Take a ferromagnetic square plane with two $e_g$ orbitals and one electron per site, and follow the electron on one site as it settles into a single orbital. Its neighbours do the same, choosing the other orbital in a staggered pattern. Let $m$ measure how far the choice has gone, and let $2\Delta$ be the splitting between the two orbitals on the site. Hopping mixes the orbitals, so each $m$ needs a certain splitting to hold it. The polarized electrons and the oxygens they displace supply a splitting of their own, proportional to $m$. The figure compares the two in a mean-field model at zero temperature, with Coulomb terms from a free Mn$^{3+}$ ion and round values for hopping and lattice.

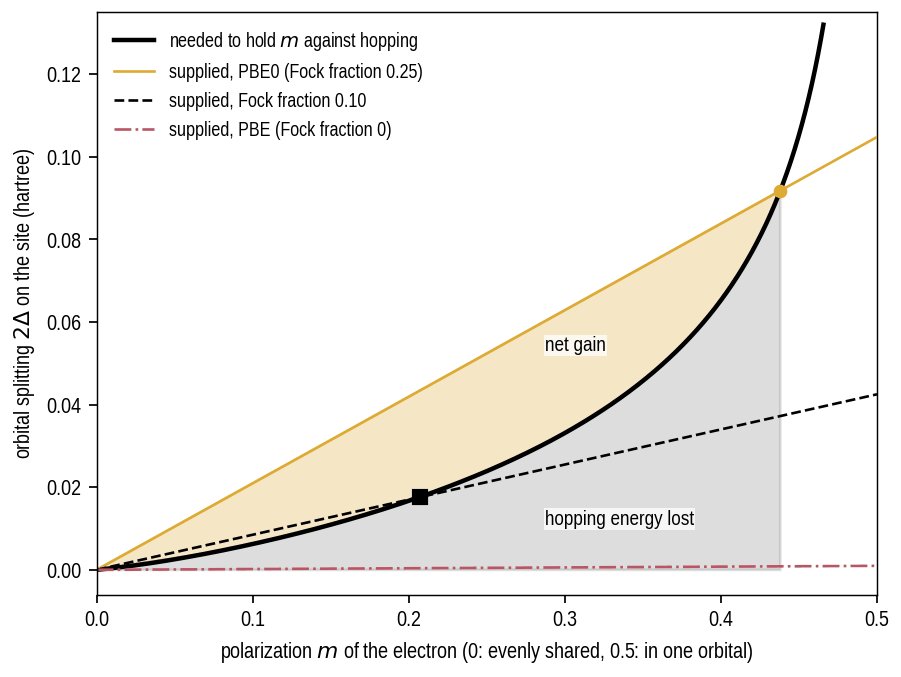

Start at the lower left, with the electron evenly shared, and give it a slight preference for one orbital. With PBE0, the yellow line already lies above the thick black curve: the splitting supplied exceeds the splitting needed, and the preference grows. Most of this drive comes from Fock exchange. A shared electron pays for configurations with two electrons on the site, and exchange lowers that cost as the electron commits itself.

The vertical distance between line and curve is the drive that remains. Find where it is widest; there the curve runs parallel to the line. Beyond that point the drive weakens, and at the yellow dot it vanishes. Any further polarization would need more splitting than the electrons and oxygens supply, so the electron is pushed back. The dot is a stable end point, short of full polarization.

Because a step $dm$ changes the energy by $2\Delta\,dm$, areas in this plot are energies per site. The whole triangle under the yellow line, half the product of the dot's coordinates, is the interaction energy gained: about 0.020 hartree. Trapezoids of width 0.1 under the black curve, with a narrower last one, put the grey area just below 0.012 hartree, a slight overestimate because the curve bends upward. More than half of the gain has been spent on lost hopping, and 0.008 to 0.009 hartree is left.

Compare that remainder with the height of the dot. The orbital splitting is about ten times the energy that stabilizes the order. A large splitting in the ordered state is therefore no measure of how far that state lies below the metal.

Now repeat the journey with a Fock fraction of 0.10. The electron stops at the black square, and the area between dashed line and curve has shrunk to a sliver. With PBE the supplied line barely leaves the axis, and for these parameters the electron stays shared for any physical purpose. A stronger coupling to the oxygens would steepen that line too, and could start the electron on its way without any Fock exchange.